THE FASTEST WRINKLE OF A COMPRESSED FILM ON A DEEP VISCOUS LAYER

A film under in-plane compression can lower its elastic energy by wrinkling. If it lies on a viscous layer, each wrinkle must push liquid aside, and this sets its speed. The aim is to find the growth rate of every wavelength and then the wavelength that grows fastest. Pause at each line marked PREDICT and write down an answer before reading on.

PREMISES AND CONVENTIONS

The x axis lies in the film, along the direction in which the wrinkle varies. The z axis points up. The film is at z = 0 and the liquid fills z < 0. Nothing varies along y.

1. The film carries a uniform compressive force F per width, with F > 0 for compression. Its bending stiffness per width is D.
2. The upward deflection w(x,t) has a small slope, and terms of second order in w are dropped from the force balance. The film stays bonded to the liquid.
3. The film is thin compared with the wavelength. Tractions and velocities at the liquid surface are therefore assigned to its mid-surface.
4. The liquid is Newtonian and incompressible, with viscosity η. It is infinitely deep and at rest far below.
5. Inertia, gravity and surface tension are left out. The ambient pressure is uniform and balanced across the flat film, so p below means the deviation from it.
6. The film is wide, and its edges play no part.

Take one mode,

w = A exp(st) cos kx, with k > 0.

Here s is the growth rate and the wavelength is λ = 2π/k. The film moves upward at velocity V cos kx, where V = sA exp(st). The task is to find s as a function of k.

STEP 1. FORCES ON THE FILM

Consider a film element between x and x + dx. The material on its right pushes it with a force F along the film, directed to the left and, where the slope is positive, downward. The vertical part of this push is −F w′(x + dx). The material on the left contributes +F w′(x). The sum is −F w″ dx.

Bending contributes the vertical force −D w⁗ dx, from the linear plate law. If the liquid exerts an upward load q per area, vertical balance without inertia reads

q − D w⁗ − F w″ = 0.

PREDICT: At a crest, does the compressive force push the film up or down? What does bending do there?

At a crest w″ = −k²w is negative, so −F w″ = +F k² w points up: compression amplifies the crest. The fourth derivative is w⁗ = k⁴w, so bending gives −D k⁴ w and pulls the crest back. The balance becomes

q = (D k⁴ − F k²) w.   (film)

The next task is to find q from the flow.

STEP 2. THE FLOW BELOW

Without inertia the liquid obeys

∂vx/∂x + ∂vz/∂z = 0,
η∇²vx = ∂p/∂x,
η∇²vz = ∂p/∂z.

Take the divergence of the two momentum equations. Incompressibility removes the left side and leaves ∇²p = 0. Now apply ∇² to the equation for vz. The right side vanishes, so

∇²∇²vz = 0.

Put vz = f(z) cos kx. Then (d²/dz² − k²)² f = 0. The four independent solutions are exp(kz), z exp(kz), exp(−kz) and z exp(−kz).

PREDICT: Which of these survive in a liquid that is at rest far below?

Far below means z → −∞, where the last two grow without bound. They are dropped. The surface velocity fixes f(0) = V, so

vz = (V + Bz) exp(kz) cos kx,

with one constant B still free. Incompressibility gives ∂vx/∂x = −∂vz/∂z. Integrating over x, with no x-independent flow in a sinusoidal mode, gives

vx = −(V + B/k + Bz) exp(kz) sin kx.

For the pressure, note that f″ − k²f = 2kB exp(kz). The vertical momentum equation is then ∂p/∂z = 2ηkB exp(kz) cos kx. Its solution that vanishes at depth is

p = 2ηB exp(kz) cos kx.

The horizontal momentum equation holds as well: both of its sides equal −2ηkB exp(kz) sin kx.

STEP 3. THE LOAD ON THE FILM

The normal stress in the liquid, positive in tension, is

σzz = −p + 2η ∂vz/∂z.

At z = 0 the derivative is ∂vz/∂z = (kV + B) cos kx.

PREDICT: The constant B depends on how the film moves sideways. Must it be known before the load can be found?

Insert the two terms:

σzz = [−2ηB + 2η(kV + B)] cos kx = 2ηkV cos kx.

The constant B cancels. The normal stress is the same for every tangential motion of the surface.

This σzz is the upward traction that the film exerts on the liquid. By action and reaction the liquid exerts the opposite load on the film:

q = −2ηkV cos kx = −2ηk ∂w/∂t.   (liquid)

It opposes the motion, as a viscous drag must.

The tangential balance has to hold too. Let the surface slide with velocity U sin kx. The expression for vx gives U = −(V + B/k). The shear stress at z = 0 is

σxz = η(∂vx/∂z + ∂vz/∂x) = −2η(kV + B) sin kx = 2ηkU sin kx.

With U = 0 the shear stress vanishes. A film that moves straight up and down thus receives no tangential load, and its in-plane balance is satisfied without any first-order change of F. The wrinkling mode therefore has U = 0, hence B = −kV, and

vz = V(1 − kz) exp(kz) cos kx,
vx = Vkz exp(kz) sin kx.

STEP 4. THE GROWTH RATE

PREDICT: Equate the two expressions for q. Which power of k will divide the driving term F k²?

With ∂w/∂t = sw, the film and liquid expressions give

−2ηks w = (D k⁴ − F k²) w.

Divide by −2ηk w:

s(k) = (F k − D k³)/(2η).

The drag contributes one power of k, so the driving term in the rate is linear in k. The rate is positive for 0 < k < √(F/D), zero at k = √(F/D), and negative beyond it. Long waves grow slowly because the drive F k² falls faster than the drag 2ηk as k → 0. Short waves decay because bending outweighs compression.

STEP 5. A CHECK BY ENERGY

The same rate must follow from the energy budget. In the mode with U = 0, the slope lengthens the film by w′²/2 per unit length. This relieves compression and lowers the stored energy by F w′²/2 to second order. Bending stores D w″²/2. Averaged over a wavelength, with current amplitude a = A exp(st), the energy change per area is

E = (D k⁴ − F k²) a²/4.

The film therefore releases energy at the rate

−dE/dt = (F k² − D k⁴) s a²/2.

Now find the dissipation. From the velocities in Step 3, the strain rates are

exx = −ezz = Vk²z exp(kz) cos kx,
exz = Vk²z exp(kz) sin kx.

The power lost per volume is 2η(exx² + ezz² + 2exz²). Since cos² + sin² = 1, it equals 4ηV²k⁴z² exp(2kz).

PREDICT: What must the integral of this expression over the depth equal?

It must equal the mean power that the film delivers, which is the mean of σzz vz at the surface, namely ηkV². The integral of z² exp(2kz) from −∞ to 0 is 1/(4k³), and the dissipation per area is indeed ηkV². With V = sa, equating release and dissipation gives

(F k² − D k⁴) s a²/2 = ηk s² a².

For s ≠ 0 this returns s = (F k − D k³)/(2η).

STEP 6. THE FASTEST MODE

PREDICT: Will the fastest mode sit at half the cutoff √(F/D), or elsewhere?

Differentiate:

ds/dk = (F − 3D k²)/(2η).

The one positive zero is

k* = √(F/(3D)),

which is the cutoff divided by √3. The second derivative, −3Dk/η, is negative for all k > 0, so this is the maximum. Insert D k*² = F/3 into the rate:

s* = k*(F − F/3)/(2η) = F k*/(3η).

The fastest wavelength is

λ* = 2π/k* = 2π√(3D/F).

Viscosity sets the pace but does not enter the wavelength.

How far does another mode lag behind? Put F = 3D k*² into s* − s and factor:

s* − s = D (k − k*)² (k + 2k*)/(2η).

Both factors containing k are non-negative, which confirms the maximum over all k > 0. Two modes that start with equal amplitudes have the later ratio

a(k)/a(k*) = exp[−(s* − s)t].

For every k ≠ k* this ratio tends to zero as t grows within the linear theory. The fastest mode wins by steady compounding.

In units of the fastest mode, with κ = k/k*, the rate is

s/s* = (3κ − κ³)/2.

PREDICT: What happens to a wrinkle with half the fastest wavelength?

Here κ = 2, and the formula gives these rates:

κ = 1/2:  s/s* = 11/16
κ = 1:  s/s* = 1
κ = √3:  s/s* = 0
κ = 2:  s/s* = −1

A wrinkle of half the fastest wavelength decays exactly as fast as the fastest one grows. A wrinkle of twice the fastest wavelength still grows, at 11/16 of the top rate.

The growth rate falls off more steeply on the short-wave side of its maximum than on the long-wave side. The plot shows s/s* against κ = k/k*, a single curve for all values of F, D and η. It crosses zero at the cutoff κ = √3, beyond which every wrinkle decays.

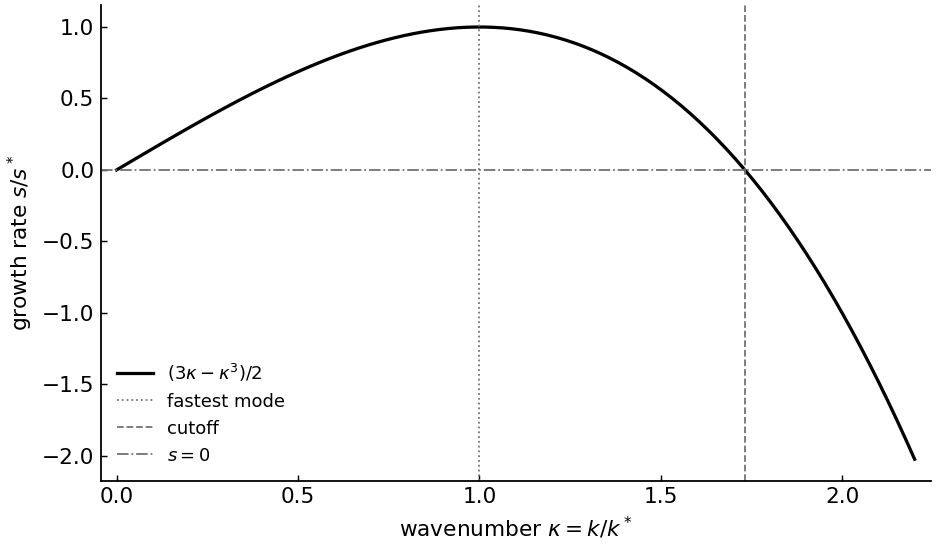

STEP 7. F AND D FOR A CUBIC FILM

To apply the result to a silicon-germanium film, F and D must be expressed through elastic constants. Let the film be a (001) crystal of thickness h, with x along [100] and y along [010]. Its top is free, and the ambient pressure is left out of the elastic stresses, so σzz = 0 in the film. For cubic symmetry this condition reads

C12(εx + εy) + C11 εz = 0,

which gives εz = −(C12/C11)(εx + εy).

Before wrinkling, the film has the equal compressive strains εx = εy = −ε, with ε > 0. Substitution in σx = C11 εx + C12(εy + εz) gives

σx = −Mε, M = C11 + C12 − 2C12²/C11.

The compressive force per width is F = Mεh.

PREDICT: Does the same modulus M govern bending?

It does not. A wrinkle that is uniform along y adds strain along x and none along y. The added stress is Sεx, with

S = C11 − C12²/C11.

At height ζ above the mid-surface the bending strain is −ζw″. The moment integral of ζ² from −h/2 to h/2 is h³/12, and

D = S h³/12.

The ratio of the moduli simplifies to M/S = (C11 + 2C12)/(C11 + C12). The fastest wavelength becomes

λ* = πh √[(C11 + C12)/(ε(C11 + 2C12))].

At fixed strain it is proportional to the film thickness.

NUMERICAL ILLUSTRATION: SILICON-GERMANIUM ON SOFTENED GLASS

Take a Si₁₋ₓGeₓ film with x = 0.3 and thickness h = 30 nm on borophosphosilicate glass of thickness 2000 nm. The glass is softened by heating for 240 s. The model assumes a compressive film strain of 1% and a glass viscosity of 10¹⁰ Pa s.

The compiled elastic constants are C11 = 165.64 GPa and C12 = 63.94 GPa for Si (Oses 2018), and C11 = 129 GPa and C12 = 48 GPa for Ge (M. Råsander 2015). Their temperatures are not stated. The model assumes that they apply during heating and that the alloy constants are linear in x. This gives

C11 = 155 GPa, C12 = 59.2 GPa,
M = 169 GPa, S = 132 GPa.

The film quantities follow:

F = Mεh = 50.6 N/m,
D = S h³/12 = 2.97 × 10⁻¹³ J.

PREDICT: Is the fastest wavelength nearer to the film thickness or to the glass thickness on a logarithmic scale? Estimate it from λ* before reading the result.

k* = √(F/(3D)) = 7.53 × 10⁶ m⁻¹,
λ* = 2π/k* = 834 nm,
s* = F k*/(3η) = 0.0127 s⁻¹.

The wavelength is 27.8 times the film thickness, and the glass is 2.40 wavelengths thick. On a logarithmic scale λ* is nearer to the glass thickness. The amplitude grows by a factor e in 1/s* = 78.8 s.

Two premises can be checked with the derived formulas. First, the half-space flow at the depth H of the glass bottom has the fraction (1 + k*H) exp(−k*H) = 4.60 × 10⁻⁶ of its vertical surface velocity. Second, let the fastest mode start from an assumed amplitude of 0.2 nm. After 240 s the linear theory gives an amplitude of 4.21 nm and a largest slope of 0.0317. The mean lengthening k*²a²/4 then reduces F by the fraction S k*²a²/(4Mε), which is 2.0%.

For this model film, the fastest wrinkle thus has a wavelength of 834 nm and a growth rate of 0.0127 s⁻¹.